# Rabi-frequency asymmetry of exchange-split lines

## Statement

Two exchange-coupled electron spins in a silicon double dot have Zeeman energies that differ by $D>0$ and an exchange energy $J>0$. Let

$$W=\sqrt{J^2+D^2}.$$

A transverse microwave field drives both spins with equal amplitude and equal phase. It would turn either spin, if isolated and on resonance, at the Rabi angular frequency $\Omega_0$. The pair has four resonance lines, placed symmetrically about the mean Zeeman energy $E$:

- two **inner lines** at $\hbar\omega=E\pm\tfrac12(W-J)$, with Rabi frequency
$$\Omega_{\rm in}=\Omega_0\sqrt{1+\frac{J}{W}};$$
- two **outer lines** at $\hbar\omega=E\pm\tfrac12(W+J)$, with Rabi frequency
$$\Omega_{\rm out}=\Omega_0\sqrt{1-\frac{J}{W}}.$$

Their ratio is $\Omega_{\rm in}/\Omega_{\rm out}=(W+J)/D$. For $J=D$ it equals $1+\sqrt2$.

## Premises and conventions

1. **Static Hamiltonian.** Each dot holds one electron, described by its spin alone. The spin operators $\mathbf S_1,\mathbf S_2$ are dimensionless, with eigenvalues $\pm\tfrac12$ along $z$. With $E_1$ and $E_2$ the Zeeman energies, $E=(E_1+E_2)/2$ and $D=E_1-E_2$,
$$H_0=E(S_{1z}+S_{2z})+\frac D2(S_{1z}-S_{2z})+J\left(\mathbf S_1\cdot\mathbf S_2-\frac14\right).$$
Dot 1 is the dot with the larger Zeeman energy, so $D>0$. The mean Zeeman energy satisfies $E>\tfrac12(W+J)$.

2. **Drive.** The cavity field is classical and couples equally to both spins:
$$H_d(t)=2\hbar\Omega_0\cos(\omega t)\,S_x,\qquad S_x=S_{1x}+S_{2x}.$$
The amplitude $\Omega_0$ is held at the same value whichever line is driven.

3. **Rotating-wave approximation.** Terms that oscillate at $2\omega$ in the rotating frame are dropped, on the premise $\Omega_0\ll\omega$.

4. **Resolved lines.** The drive is weak enough to address one line at a time: $\hbar\Omega_0\ll J$ and $\hbar\Omega_0\ll W-J$. Rabi frequencies are calculated to first order in $\Omega_0$.

In a ket such as $|\uparrow\downarrow\rangle$ the first arrow belongs to dot 1. All Rabi frequencies are angular frequencies: on resonance, the population transferred after a time $t$ is $\sin^2(\Omega t/2)$.

## Proof

### Step 1: Energies of the undriven pair

Define the states with zero total spin projection

$$|T_0\rangle=\frac{|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle}{\sqrt2},\qquad |S\rangle=\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2}.$$

The product $\mathbf S_1\cdot\mathbf S_2$ equals $\tfrac14$ on the three triplet states and $-\tfrac34$ on the singlet. The exchange term therefore contributes $0$ to the triplets and $-J$ to the singlet.

The polarized states $|\uparrow\uparrow\rangle$ and $|\downarrow\downarrow\rangle$ are eigenstates with energies $E$ and $-E$, because $S_{1z}-S_{2z}$ vanishes on them.

In the other two states the mean Zeeman term vanishes. The difference term acts as

$$\frac D2(S_{1z}-S_{2z})|T_0\rangle=\frac D2|S\rangle,\qquad \frac D2(S_{1z}-S_{2z})|S\rangle=\frac D2|T_0\rangle .$$

In the ordered basis $(|T_0\rangle,|S\rangle)$ this gives the block

$$\begin{pmatrix}0&D/2\\ D/2&-J\end{pmatrix}.$$

Its characteristic equation is $\lambda^2+J\lambda-D^2/4=0$, with roots

$$\lambda_+=\frac{W-J}{2},\qquad \lambda_-=-\frac{W+J}{2}.$$

Call the corresponding normalized eigenstates $|+\rangle$ and $|-\rangle$.

### Step 2: Triplet weight of the mixed states

Write $|\pm\rangle=a_\pm|T_0\rangle+b_\pm|S\rangle$. The first row of the eigenvalue equation gives $b_\pm=2\lambda_\pm a_\pm/D$. Normalization then requires

$$a_\pm^2=\frac{1}{1+4\lambda_\pm^2/D^2}.$$

Because $D^2=W^2-J^2=(W-J)(W+J)$,

$$\frac{4\lambda_+^2}{D^2}=\frac{W-J}{W+J},\qquad \frac{4\lambda_-^2}{D^2}=\frac{W+J}{W-J}.$$

Substitution yields

$$a_\pm^2=\frac{W\pm J}{2W}=\frac12\left(1\pm\frac JW\right).$$

The upper mixed state has the larger triplet weight. This is the origin of the asymmetry, as Step 5 shows.

### Step 3: Line positions

The operator $S_x$ changes the total spin projection by one unit. It therefore connects each mixed state to each polarized state, which gives four transitions:

| Transition | $\hbar\omega$ | Line |
|---|---|---|
| $+\leftrightarrow\uparrow\uparrow$ | $E-\tfrac12(W-J)$ | lower inner |
| $\downarrow\downarrow\leftrightarrow+$ | $E+\tfrac12(W-J)$ | upper inner |
| $-\leftrightarrow\uparrow\uparrow$ | $E+\tfrac12(W+J)$ | upper outer |
| $\downarrow\downarrow\leftrightarrow-$ | $E-\tfrac12(W+J)$ | lower outer |

Since $J>0$, the offset $\tfrac12(W-J)$ is smaller than $\tfrac12(W+J)$. Both inner lines thus involve $|+\rangle$, and both outer lines involve $|-\rangle$. The premise $E>\tfrac12(W+J)$ makes all four transition energies positive.

### Step 4: From the drive to a Rabi frequency

Let $S_z=S_{1z}+S_{2z}$ and transform the state with $U=e^{i\omega tS_z}$. Each term of $H_0$ commutes with $S_z$, so $H_0$ is unchanged. The time derivative of $U$ adds $-\hbar\omega S_z$.

With $S_\pm=S_x\pm iS_y$, where $S_y=S_{1y}+S_{2y}$, the transformation gives $US_\pm U^\dagger=e^{\pm i\omega t}S_\pm$. Hence

$$2\cos(\omega t)\,US_xU^\dagger=S_x+\frac12\left(e^{2i\omega t}S_++e^{-2i\omega t}S_-\right).$$

Premise 3 removes the second term. The remaining Hamiltonian is independent of time:

$$H'=H_0-\hbar\omega S_z+\hbar\Omega_0S_x.$$

When $\hbar\omega$ matches one transition in the table, its two states $|a\rangle$ and $|b\rangle$ have equal energies under $H_0-\hbar\omega S_z$. The energies of the other two states follow by subtracting $\hbar\omega$ times their spin projection:

- On an inner line, they lie at distances $W-J$ and $W$ from the resonant pair, and at a distance $J$ from each other.
- On an outer line, they lie at distances $W$ and $W+J$ from the resonant pair, and again at a distance $J$ from each other.

By premise 4 these distances are large compared with $\hbar\Omega_0$. First-order degenerate perturbation theory then restricts the drive to the resonant pair. Both diagonal elements of $S_x$ vanish, because $S_x$ changes the spin projection. Apart from a common energy, the restricted Hamiltonian is

$$\begin{pmatrix}0&\hbar\Omega_0\langle a|S_x|b\rangle\\ \hbar\Omega_0\langle b|S_x|a\rangle&0\end{pmatrix}.$$

Its eigenvalues differ by $2\hbar\Omega_0|\langle a|S_x|b\rangle|$. A system prepared in $|a\rangle$ is an equally weighted superposition of the two eigenstates, so its population oscillates at the angular frequency

$$\Omega_{ab}=2\Omega_0\,|\langle a|S_x|b\rangle| .$$

For one isolated spin the matrix element is $\tfrac12$, and the formula returns $\Omega_0$. This confirms the normalization in premise 2.

### Step 5: Matrix elements

Each single-spin operator $S_{ix}$ flips its spin and supplies a factor $\tfrac12$. Therefore

$$S_x|\uparrow\uparrow\rangle=\frac{|\downarrow\uparrow\rangle+|\uparrow\downarrow\rangle}{2}=\frac{|T_0\rangle}{\sqrt2},$$

and

$$S_x|\downarrow\downarrow\rangle=\frac{|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle}{2}=\frac{|T_0\rangle}{\sqrt2}.$$

The singlet does not appear in either result. Projection onto the mixed states gives

$$\langle\pm|S_x|\uparrow\uparrow\rangle=\langle\pm|S_x|\downarrow\downarrow\rangle=\frac{a_\pm}{\sqrt2},$$

with the coefficients $a_\pm$ chosen real. Inserting this into the formula of Step 4 and using Step 2,

$$\Omega_\pm=\sqrt2\,\Omega_0|a_\pm|=\Omega_0\sqrt{1\pm\frac JW}.$$

By Step 3 the plus sign belongs to both inner lines and the minus sign to both outer lines. This proves the statement. $\blacksquare$

## Consequences

**Ratio and sum of squares.** Division of the two Rabi frequencies gives

$$\frac{\Omega_{\rm in}}{\Omega_{\rm out}}=\sqrt{\frac{W+J}{W-J}}=\frac{W+J}{D},$$

where the last form follows from $(W-J)(W+J)=D^2$. Addition of their squares gives

$$\Omega_{\rm in}^2+\Omega_{\rm out}^2=2\Omega_0^2 .$$

Exchange redistributes the squared Rabi frequency between the inner and outer lines, while this sum stays fixed.

How do the two Rabi frequencies separate as exchange grows relative to the Zeeman difference? The plot shows both in units of $\Omega_0$, which is held fixed, against $J/D$. Both lie close to $\Omega_0$ when $J\ll D$; with increasing $J/D$ the inner-line frequency rises and levels off towards $\sqrt2\,\Omega_0$, while the outer-line frequency falls towards zero.

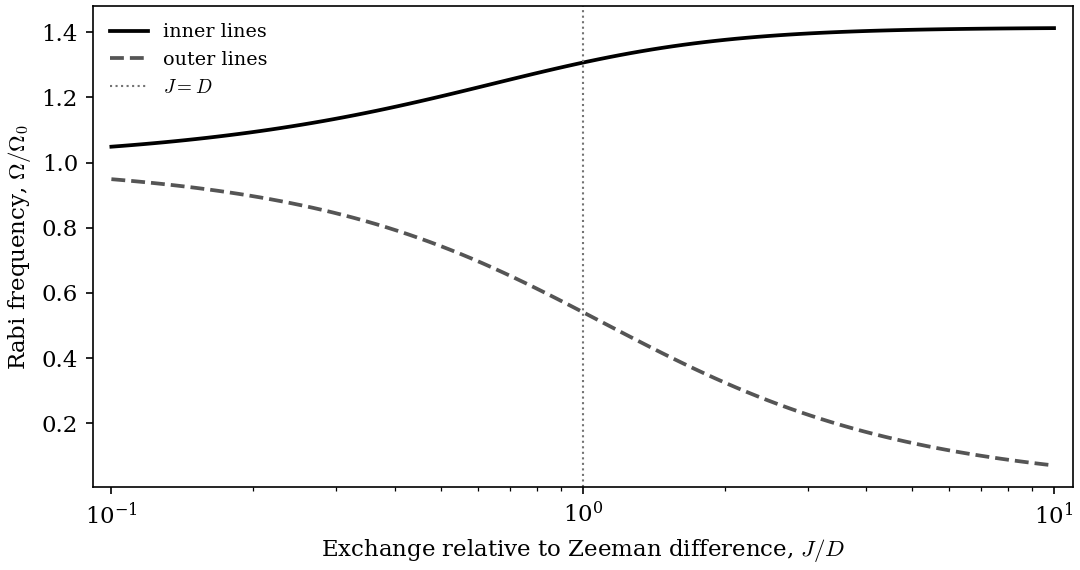

**Interference of the two spin flips.** Write a mixed state as $c_1|\uparrow\downarrow\rangle+c_2|\downarrow\uparrow\rangle$ with real coefficients. Its triplet amplitude is $(c_1+c_2)/\sqrt2$, so its Rabi frequency is $\Omega_0|c_1+c_2|$. The two single-spin flip amplitudes add on the inner lines, where $c_1$ and $c_2$ have the same sign. They partly cancel on the outer lines, where the signs are opposite.

**Role of the drive phase.** Suppose the drive on dot 2 is reversed, so that $S_x$ is replaced by $S_{1x}-S_{2x}$. Acting on either polarized state, this operator produces the singlet with an amplitude of magnitude $1/\sqrt2$. The triplet weight $a_\pm^2$ is then replaced by the singlet weight

$$b_\pm^2=1-a_\pm^2=\frac12\left(1\mp\frac JW\right).$$

The inner lines acquire the Rabi frequency $\Omega_0\sqrt{1-J/W}$ and the outer lines $\Omega_0\sqrt{1+J/W}$. The assignment in the statement thus rests on the in-phase premise.

## Numerical illustration: cavity drive at $J=D$

Consider a model dot pair in a global microwave cavity field. The assumed parameters are a mean Zeeman frequency $E/h=$ 18 GHz, an exchange $J/h=$ 50 MHz and a single-spin Rabi frequency $\Omega_0/2\pi=$ 1 MHz. The Zeeman difference is set equal to the exchange, $D=J$.

Then $W=\sqrt2\,J$, so $W/h=$ 70.7 MHz. The closest spacing in premise 4 is $(W-J)/h=$ 20.7 MHz, more than ten times $\Omega_0/2\pi$.

The Rabi frequencies are

$$\Omega_{\rm in}=\Omega_0\sqrt{1+\frac1{\sqrt2}},\qquad \Omega_{\rm out}=\Omega_0\sqrt{1-\frac1{\sqrt2}}.$$

A $\pi$ pulse lasts $t_\pi=\pi/\Omega$. The four lines are:

| Line | Frequency (GHz) | $\Omega/2\pi$ (MHz) | $t_\pi$ (ns) |
|---|---|---|---|
| lower outer | 17.9396 | 0.541 | 924 |
| lower inner | 17.9896 | 1.31 | 383 |
| upper inner | 18.0104 | 1.31 | 383 |
| upper outer | 18.0604 | 0.541 | 924 |

The ratio of inner to outer Rabi frequency is $1+\sqrt2=$ 2.414. If the inner-line $\pi$-pulse duration is used on an outer line at the same field amplitude, the transferred population is

$$\sin^2\left(\frac{\pi}{2}\,\frac{\Omega_{\rm out}}{\Omega_{\rm in}}\right)=\sin^2\left(\frac{\pi}{2(1+\sqrt2)}\right),$$

which equals 0.367. A full transfer on the outer line requires the pulse to be longer by the factor $1+\sqrt2$.

Diagonalizing the full four-state $H'$ tests the restriction to one resonant pair. At the lower inner line, the splitting of the resonant pair divided by $h$ is 1.306 MHz, against 1.307 MHz from the formula. At the upper outer line the two values are 0.5412 MHz and 0.5412 MHz. For these parameters, each pair of values agrees to within two parts in a thousand.